# The superheating field at large Ginzburg–Landau parameter

A superconductor fills the half-space $x>0$, and a uniform static field $H_a$ is applied along $z$, parallel to its surface. The *Meissner state* is the vortex-free state in which currents along the surface screen this field from the interior. The *superheating field* $H_{sh}$ is the applied field up to which the Meissner state is a local minimum of the Gibbs energy, in the sense that every small perturbation raises that energy in second order.

We take the surface to be flat and the material to be homogeneous and isotropic, and we leave out thermal fluctuations. The Gibbs energy is that of Ginzburg–Landau theory, in SI units:

$$
G=\int\left[\alpha|\psi|^2+\frac{\beta}{2}|\psi|^4+\frac{|(-i\hbar\nabla+2e\mathbf A)\psi|^2}{2m^*}+\frac{(\mathbf B-\mu_0\mathbf H_a)^2}{2\mu_0}\right]d^3r .
$$

Here $\psi$ is the order parameter, the pairs have charge $-2e$ and mass $m^*$, $\mathbf B=\nabla\times\mathbf A$, and the coefficients obey $\alpha<0$ and $\beta>0$. The first three terms are integrated over the superconductor and the last over all space. There is no surface term.

## Problem 1. Reduced variables and equilibrium equations

Write $\psi=\psi_\infty f\exp(i\theta)$ with $\psi_\infty^2=|\alpha|/\beta$. Define the thermodynamic critical field $H_c$, the coherence length $\xi$, the penetration depth $\lambda$ and the Ginzburg–Landau parameter $\kappa$ by

$$
\mu_0H_c^2=\frac{\alpha^2}{\beta},\qquad \xi^2=\frac{\hbar^2}{2m^*|\alpha|},\qquad \lambda^2=\frac{m^*}{4\mu_0e^2\psi_\infty^2},\qquad \kappa=\frac{\lambda}{\xi}.
$$

Bring $G$ into a form that contains $\kappa$ as its single material parameter, and find the conditions for $G$ to be stationary.

**Solution.** Introduce the gauge-invariant reduced superfluid momentum

$$
\mathbf q=\xi\left(\nabla\theta+\frac{2e}{\hbar}\mathbf A\right).
$$

Since $|\alpha|\psi_\infty^2=\mu_0H_c^2$, the first two terms of the energy density become $\mu_0H_c^2\left[\tfrac12(1-f^2)^2-\tfrac12\right]$, and the third becomes $\mu_0H_c^2\left[\xi^2(\nabla f)^2+f^2q^2\right]$. Multiplying the definitions of $\xi^2$ and $\lambda^2$ gives

$$
\mu_0H_c=\frac{\hbar}{2\sqrt2\,e\lambda\xi}=\frac{\Phi_0}{2\sqrt2\,\pi\lambda\xi},\qquad \Phi_0=\frac{\pi\hbar}{e}. \tag{1}
$$

In a vortex-free state the curl of $\nabla\theta$ vanishes, so $\lambda\nabla\times\mathbf q=2e\lambda\xi\mathbf B/\hbar=\mathbf B/(\sqrt2\mu_0H_c)$.

From here on, coordinates are measured in units of $\lambda$ and energies in units of $\mu_0H_c^2\lambda^3$. The reduced fields are

$$
\mathbf h=\frac{\mathbf B}{\sqrt2\,\mu_0H_c}=\nabla\times\mathbf q,\qquad h_a=\frac{H_a}{\sqrt2\,H_c}.
$$

Apart from a constant, the energy is

$$
G=\int\left[\frac{(\nabla f)^2}{\kappa^2}+\frac12(1-f^2)^2+f^2q^2+(\mathbf h-\mathbf h_a)^2\right]d^3r . \tag{2}
$$

Varying $f$ and $\mathbf q$ and integrating by parts gives

$$
\frac{\nabla^2f}{\kappa^2}=f\,(f^2-1+q^2),\qquad \nabla\times\mathbf h=-f^2\mathbf q . \tag{3}
$$

The boundary terms vanish if $\partial f/\partial x=0$ at the surface and the tangential components of $\mathbf h$ are continuous there. By Ampère's law, the second of Eqs. (3) states that the current density in SI units is

$$
\mathbf j=-\frac{\sqrt2\,H_c}{\lambda}\,f^2\mathbf q . \tag{4}
$$

## Problem 2. The Meissner state for $\kappa\to\infty$

Seek a solution that depends on $x$ alone, with $\mathbf q=-u(x)\,\hat{\mathbf y}$ and with $f\to1$, $u\to0$ deep in the sample.

(a) For $\kappa\to\infty$, relate the applied field to the surface value $f_0=f(0)$, and find the field at which the solution ends.

(b) Find the profile $u(x)$.

(c) Show how the boundary condition on $f$ is met at large but finite $\kappa$.

**Solution.** (a) The field points along $z$ and equals $h=-u'$, where a prime denotes $d/dx$. Equations (3) become

$$
\frac{f''}{\kappa^2}=f\,(f^2-1+u^2),\qquad u''=f^2u,\qquad -u'(0)=h_a .
$$

For $\kappa\to\infty$ the first equation is algebraic. Its branch that reaches $f=1$ in the interior is the local relation

$$
f^2=1-u^2 . \tag{5}
$$

The second equation then reads $u''=u-u^3$. Multiply it by $2u'$ and integrate from the interior, where $u$ and $u'$ vanish:

$$
h^2=u'^2=u^2-\frac{u^4}{2}=\frac{1-f^4}{2}. \tag{6}
$$

At the surface $2h_a^2=H_a^2/H_c^2$. With $u_0=u(0)$ we obtain

$$
\frac{H_a^2}{H_c^2}=2u_0^2-u_0^4=1-f_0^4 . \tag{7}
$$

As the field rises from zero, $f_0^2=(1-H_a^2/H_c^2)^{1/2}$ falls from one. It reaches zero at $H_a=H_c$, and above that field Eq. (7) has no real solution for $f_0$. The one-dimensional Meissner solution therefore ends at $H_c$.

(b) For $h_a>0$ the decaying solution of Eq. (6) obeys $u'=-u\,(1-u^2/2)^{1/2}$. Separation of variables gives

$$
u=\frac{\sqrt2}{\cosh(x+x_0)},\qquad h=\frac{\sqrt2\,\sinh(x+x_0)}{\cosh^2(x+x_0)},\qquad \cosh x_0=\frac{\sqrt2}{u_0}, \tag{8}
$$

with $x_0>0$. Thus $h$ is positive throughout the sample, and $u$ decreases monotonically from its surface value.

(c) The local relation gives $ff'=uh$, so its surface slope $u_0h_a/f_0$ violates $f'(0)=0$. Add to $f$ a correction $\eta(x)$ that varies rapidly compared with $u$. Linearizing the equation for $f$ at fixed $u$, and using $3f^2-1+u^2=2f^2$, gives $\eta''=2\kappa^2f_0^2\,\eta$ near the surface. The decaying solution that cancels the slope is

$$
\eta=\frac{u_0h_a}{\sqrt2\,\kappa f_0^2}\exp\left(-\sqrt2\,\kappa f_0x\right).
$$

At fixed $f_0>0$, this changes $f$ by an amount of order $1/\kappa$ in a layer of thickness of order $1/\kappa$. Through $u''=f^2u$ it changes $u'$ by an amount of order $1/\kappa^2$. Equations (5) to (8) are therefore recovered as $\kappa\to\infty$.

## Problem 3. Perturbations that are uniform along the surface

(a) Find the second-order change $Q$ of the energy when $f\to f+\varphi$ and $\mathbf q\to\mathbf q+\mathbf p$, and simplify it for $\kappa\to\infty$.

(b) Show that for $0<H_a<H_c$ every perturbation that depends on $x$ alone and decays in the interior raises the energy.

**Solution.** (a) The first-order change vanishes because the Meissner state is stationary. In Eq. (2), the term $\tfrac12(1-f^2)^2$ contributes $(3f^2-1)\varphi^2$ in second order. The term $f^2q^2$ contributes $q^2\varphi^2+4f\varphi\,\mathbf q\cdot\mathbf p+f^2p^2$, with $\mathbf q\cdot\mathbf p=-up_y$. Hence

$$
Q=\int\left[\frac{(\nabla\varphi)^2}{\kappa^2}+(3f^2-1+u^2)\varphi^2-4fu\,\varphi p_y+f^2p^2+(\nabla\times\mathbf p)^2\right]d^3r , \tag{9}
$$

where the integral covers the superconductor. A change of the field outside the sample adds a non-negative amount. If $\nabla\times\mathbf p$ has no normal component at the surface, the outside field can remain unperturbed and this amount is zero. That is the case for each of the specific perturbations used below.

For $\kappa\to\infty$, drop the first term and insert Eq. (5). The remaining terms that contain $\varphi$ are

$$
2f^2\varphi^2-4fu\,\varphi p_y=2(f\varphi-up_y)^2-2u^2p_y^2 ,
$$

so that

$$
Q_\infty=\int\Big[2(f\varphi-up_y)^2+(1-u^2)(p_x^2+p_z^2)+(1-3u^2)\,p_y^2+(\nabla\times\mathbf p)^2\Big]d^3r . \tag{10}
$$

Since $u^2<1$, every term is non-negative except $(1-3u^2)p_y^2$. The first term is removed by the choice $\varphi=up_y/f$, which is the change of $f$ required by the local relation.

(b) If $\mathbf p$ depends on $x$ alone, then $(\nabla\times\mathbf p)^2=p_y'^2+p_z'^2$. The components $p_x$ and $p_z$ contribute positive terms and do not couple to $p_y$. It remains to examine $p_y=b(x)$ with $\varphi=ub/f$, for which the energy per unit area is

$$
Q_1=\int_0^\infty\left[b'^2+(1-3u^2)\,b^2\right]dx .
$$

Differentiating $u''=u-u^3$ shows that the unperturbed field obeys $h''=(1-3u^2)h$. Because $h>0$, we may write $b=hv$. The integrand becomes

$$
(h'v+hv')^2+hh''v^2=h^2v'^2+(hh'v^2)' .
$$

The total derivative contributes $-(h'/h)\,b^2$ at the surface and nothing at infinity, where $h'/h\to-1$ and $b\to0$. With $h'=-u''=-f^2u$,

$$
Q_1=\int_0^\infty h^2v'^2\,dx+\frac{u_0f_0^2}{h_a}\,b(0)^2 . \tag{11}
$$

For $f_0>0$, a zero value would require both $v'=0$ and $b(0)=0$, that is, $b=0$. The Meissner state is therefore stable against uniform perturbations over its whole range $H_a<H_c$. 

## Problem 4. Perturbations that vary along the surface

Admit perturbations with arbitrary dependence on position.

(a) Find the superheating field for $\kappa\to\infty$.

(b) Express the stability limit as a condition on the surface current density.

**Solution.** (a) Suppose first that $u_0^2\le\tfrac13$. Since $u$ decreases with depth, $1-3u^2>0$ for all $x>0$. Every term of Eq. (10) is then non-negative, and $Q_\infty>0$ for any nonzero perturbation. The state is stable.

Now suppose that $u_0^2>\tfrac13$. There is then a layer $0\le x<x_1$ in which $1-3u^2<0$. To exploit it without paying field energy, take $\mathbf p$ to be a gradient, which amounts to perturbing the phase $\theta$ at fixed $\mathbf A$:

$$
\mathbf p=\nabla\left[g(x)\sin ky\right]=g'\sin ky\;\hat{\mathbf x}+kg\cos ky\;\hat{\mathbf y},\qquad \varphi=\frac{up_y}{f}.
$$

Let $g$ be any smooth nonzero function that vanishes for $x\ge x_1$. The first and last terms of Eq. (10) are zero. Averaging over a period in $y$ gives the energy per unit area

$$
\bar Q_\infty=\frac12\int_0^{x_1}(1-u^2)\,g'^2\,dx+\frac{k^2}{2}\int_0^{x_1}(1-3u^2)\,g^2\,dx . \tag{12}
$$

The first integral is positive, the second is negative, and neither depends on $k$. For sufficiently large $k$ the sum is negative. Once $g$ and such a $k$ are fixed, the term $(\nabla\varphi)^2/\kappa^2$ of Eq. (9) tends to zero as $\kappa\to\infty$ and cannot restore stability.

The two cases together place the stability limit at

$$
u_0^2=\frac13,\qquad f_0^2=\frac23 .
$$

Equation (7) then gives $H_a^2/H_c^2=1-\tfrac49=\tfrac59$, so

$$
\boxed{H_{sh}=\frac{\sqrt5}{3}\,H_c\qquad(\kappa\to\infty).} \tag{13}
$$

Numerically, $H_{sh}/H_c$ = 0.745. Between $H_{sh}$ and $H_c$ the one-dimensional solution still exists, but it is a saddle point of $G$: uniform perturbations raise the energy, while a short-wavelength modulation along the direction of the current lowers it.

(b) By Eqs. (4) and (5), the current flows along $+y$ with density

$$
j=\frac{\sqrt2\,H_c}{\lambda}\,u\,(1-u^2).
$$

Its derivative with respect to $u$ is proportional to $1-3u^2$, the coefficient of $p_y^2$ in Eq. (10). The current density thus has its maximum at $u^2=\tfrac13$. This maximum is the depairing current density,

$$
j_d=\left(\frac23\right)^{3/2}\frac{H_c}{\lambda}. \tag{14}
$$

For $\kappa\to\infty$, the Meissner state becomes unstable when the current density at the surface reaches $j_d$.

## Problem 5. The critical wave number and the leading correction

Equation (12) favors arbitrarily large $k$. For large but finite $\kappa$, find the wave number of the first unstable perturbation and the leading correction to Eq. (13). Assume that $1\ll k\ll\kappa$ and that the perturbation is confined to a depth $\ell$ with $1/\kappa\ll\ell\ll1$, and verify these assumptions at the end.

**Solution.** A dependence on $z$ or a component $p_z$ adds to Eq. (9) the non-negative terms $(\partial_z\varphi)^2/\kappa^2$, $f^2p_z^2$ and the squares of the $x$ and $y$ components of $\nabla\times\mathbf p$. It therefore suffices to study perturbations in the $xy$ plane that are independent of $z$. The coefficients in Eq. (9) do not depend on $y$, so different wave numbers decouple. Up to a shift along $y$, a mode has the form

$$
\varphi=c(x)\cos ky,\qquad p_x=a(x)\sin ky,\qquad p_y=b(x)\cos ky .
$$

With the local relation (5) for the unperturbed state, the energy per unit area $\bar Q$ is given by

$$
2\bar Q=\int_0^\infty\left[\frac{c'^2}{\kappa^2}+\left(2f^2+\frac{k^2}{\kappa^2}\right)c^2-4fu\,cb+f^2(a^2+b^2)+(b'-ka)^2\right]dx .
$$

We drop $c'^2/\kappa^2$ and determine its order below. Both $a$ and $c$ then appear without derivatives, and the integrand is smallest for

$$
a=\frac{kb'}{f^2+k^2},\qquad c=\frac{2fu\,b}{2f^2+k^2/\kappa^2}.
$$

Substitution leaves a functional of $b$:

$$
2\bar Q=\int_0^\infty\left[\frac{f^2}{f^2+k^2}\,b'^2+\left(f^2-\frac{4f^2u^2}{2f^2+k^2/\kappa^2}\right)b^2\right]dx . \tag{15}
$$

For $1\ll k\ll\kappa$, the coefficient of $b'^2$ reduces to $f^2/k^2$, and that of $b^2$ to $1-3u^2+u^2k^2/(f^2\kappa^2)$.

Measure the distance from the limit found in Problem 4 by the small quantity $\varepsilon=3u_0^2-1$. Since $(u^2)'=-2uh$, near the surface we have $1-3u^2\simeq-\varepsilon+sx$ with $s=6u_0h_a$. In the coefficients of the small terms we may use the values at $\varepsilon=0$, namely $u_0^2=\tfrac13$, $f_0^2=\tfrac23$ and $h_a^2=\tfrac5{18}$, which give $s^2=\tfrac{10}{3}$. Then

$$
2\bar Q\simeq\int_0^\infty\left[\frac{2}{3k^2}\,b'^2+\left(sx+\frac{k^2}{2\kappa^2}-\varepsilon\right)b^2\right]dx .
$$

By the Rayleigh–Ritz principle, this form ceases to be positive when $\varepsilon$ reaches the lowest eigenvalue of

$$
-\frac{2}{3k^2}\,b''+\left(sx+\frac{k^2}{2\kappa^2}\right)b=\varepsilon b,\qquad b'(0)=0 .
$$

The boundary condition is the natural one, because $b(0)$ is free to vary. The decaying solution is an Airy function,

$$
b=\mathrm{Ai}\left(\frac{x}{\ell}-\nu\right),\qquad \ell=\left(\frac{2}{3sk^2}\right)^{1/3},\qquad \varepsilon=\nu s\ell+\frac{k^2}{2\kappa^2}. \tag{16}
$$

The boundary condition requires $\mathrm{Ai}'(-\nu)=0$, and the lowest eigenvalue belongs to the smallest root, $\nu$ = 1.019. The mode of wave number $k$ thus becomes unstable at

$$
\varepsilon(k)=\frac{C}{k^{2/3}}+\frac{k^2}{2\kappa^2},\qquad C=\nu\left(\frac{20}{9}\right)^{1/3}. \tag{17}
$$

The first term is the cost of confining the mode to the surface layer, and it falls with $k$. The second comes from the gradient of $f$ along the surface, and it grows with $k$. Setting $d\varepsilon/dk=0$ gives $k^{8/3}=\tfrac23C\kappa^2$, and at this point the first term is three times the second. The first unstable mode therefore has

$$
k_c=\gamma\,\kappa^{3/4},\qquad \varepsilon_c=\frac{2k_c^2}{\kappa^2}=\frac{2\gamma^2}{\sqrt\kappa},\qquad \gamma=\left(\frac{2C}{3}\right)^{3/8}, \tag{18}
$$

with $\gamma$ = 0.956.

To convert $\varepsilon_c$ into a field, put $f_0^2=(2-\varepsilon)/3$ in Eq. (7). To first order, $H_a/H_c=\sqrt5/3+2\varepsilon/(3\sqrt5)$, so

$$
\frac{H_{sh}}{H_c}\simeq\frac{\sqrt5}{3}+\frac{4\gamma^2}{3\sqrt5}\,\frac{1}{\sqrt\kappa}. \tag{19}
$$

The coefficient of $1/\sqrt\kappa$ is 0.545.

It remains to verify the assumptions. We found $k_c\propto\kappa^{3/4}$, and hence $\ell\propto\kappa^{-1/2}$, so both pairs of inequalities hold as $\kappa\to\infty$. The terms kept in the integrand are of order $\kappa^{-1/2}b^2$. The dropped term $c'^2/\kappa^2$ is of order $b^2/(\kappa\ell)^2$, that is, $\kappa^{-1}b^2$. The terms of second order in $x$, $\varepsilon$ and $k^2/\kappa^2$ are also of order $\kappa^{-1}b^2$, as is the change of the integrand within the layer of Problem 2(c). Equation (19) therefore gives the first two terms of the expansion for large $\kappa$, and it approaches Eq. (13) from above.

## Problem 6. A model of a Nb₃Sn cavity coating

The inner wall of an accelerating cavity carries a Nb₃Sn coating. Represent it by a model superconductor that obeys Eq. (2) at the operating temperature, with the assumed parameters $\lambda$ = 100 nm and $\xi$ = 4 nm and an assumed thickness $d$ = 2000 nm. Take the coating to be flat and free of defects, and treat it as a half-space. Assume that it follows the radio-frequency field quasi-statically, so that the stability limit applies to the field amplitude. For the cavity, assume a peak surface field $\mu_0H_a$ of 4 mT for every 1 MV/m of accelerating gradient. All results below are those of this model.

(a) Find $\kappa$ and $\mu_0H_c$. In the limit $\kappa\to\infty$, find the superheating field, the surface current density at that field, and the fraction of the field that reaches the depth $d$.

(b) In the same limit, decide whether the Meissner state is stable at a gradient of 80 MV/m, and find the largest gradient at which it is stable.

(c) Include the correction of Problem 5, and find the period and depth of the first unstable mode.

**Solution.** (a) The assumed lengths give $\kappa$ = 25, and Eq. (1) gives $\mu_0H_c$ = 582 mT. By Eq. (13), the superheating field is $\mu_0H_{sh}$ = 434 mT. At this field the surface current density equals the depairing value of Eq. (14), $j_d$ = 2.52 × 10¹² A/m².

At the stability limit, Eq. (8) has $\cosh x_0=\sqrt6$, or $x_0$ = 1.54. Evaluating the profile at $x=d/\lambda$ gives $h/h_a$ = 2.4 × 10⁻⁹. By Ampère's law, this is also the fraction of the screening current that the half-space solution places beyond the thickness of the coating.

(b) The stated gradient corresponds to a peak surface field of 320 mT, so $H_a/H_c$ = 0.550. Equation (7) gives $f_0^2$ = 0.835. This exceeds $\tfrac23$, so the Meissner state is stable throughout the radio-frequency cycle.

The amplitude reaches $H_{sh}$ at a gradient of 108 MV/m. The one-dimensional solution would continue to exist up to 145 MV/m, where the amplitude equals $H_c$, but between these two gradients it is unstable at the peak of the cycle.

(c) Equation (18) gives $k_c$ = 10.7 in units of $1/\lambda$. The first unstable mode is thus a modulation along the screening current with period $2\pi\lambda/k_c$ = 58.8 nm. By Eq. (16), its depth scale is $\ell\lambda$ = 14.7 nm.

The two terms of Eq. (19) give $H_{sh}/H_c$ = 0.854, which is 15 percent above the limiting value $\sqrt5/3$. With this correction, the model coating has a superheating field $\mu_0H_{sh}$ = 497 mT, which is reached at an accelerating gradient of 124 MV/m.

The plot below shows the field at which the mode of wave number $k$ becomes unstable in the model coating with $\kappa$ = 25, from Eq. (17), which assumes $1\ll k\ll\kappa$, and to first order in $\varepsilon$. With the confinement term alone, the threshold would keep falling toward the limiting value of 434 mT as $k$ grows. The gradient of $f$ along the surface turns the curve upward again, and the resulting minimum at $k_c$ = 10.7 is the superheating field of 497 mT.

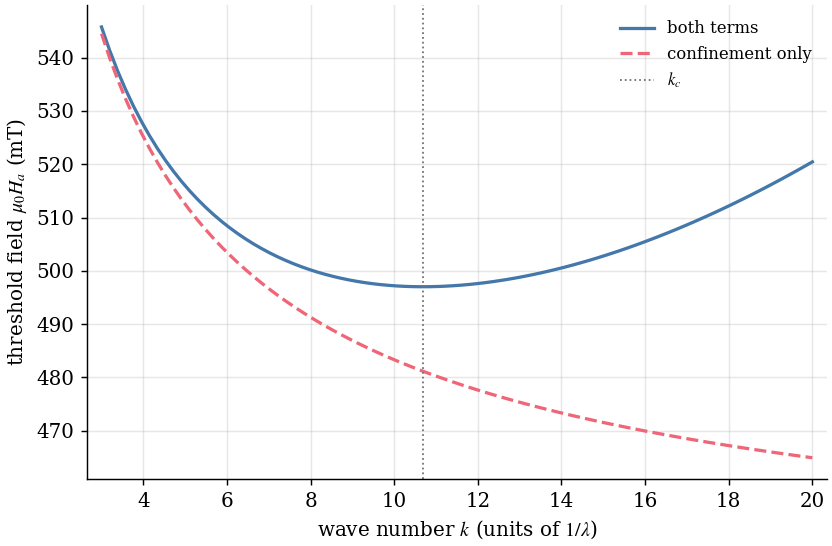

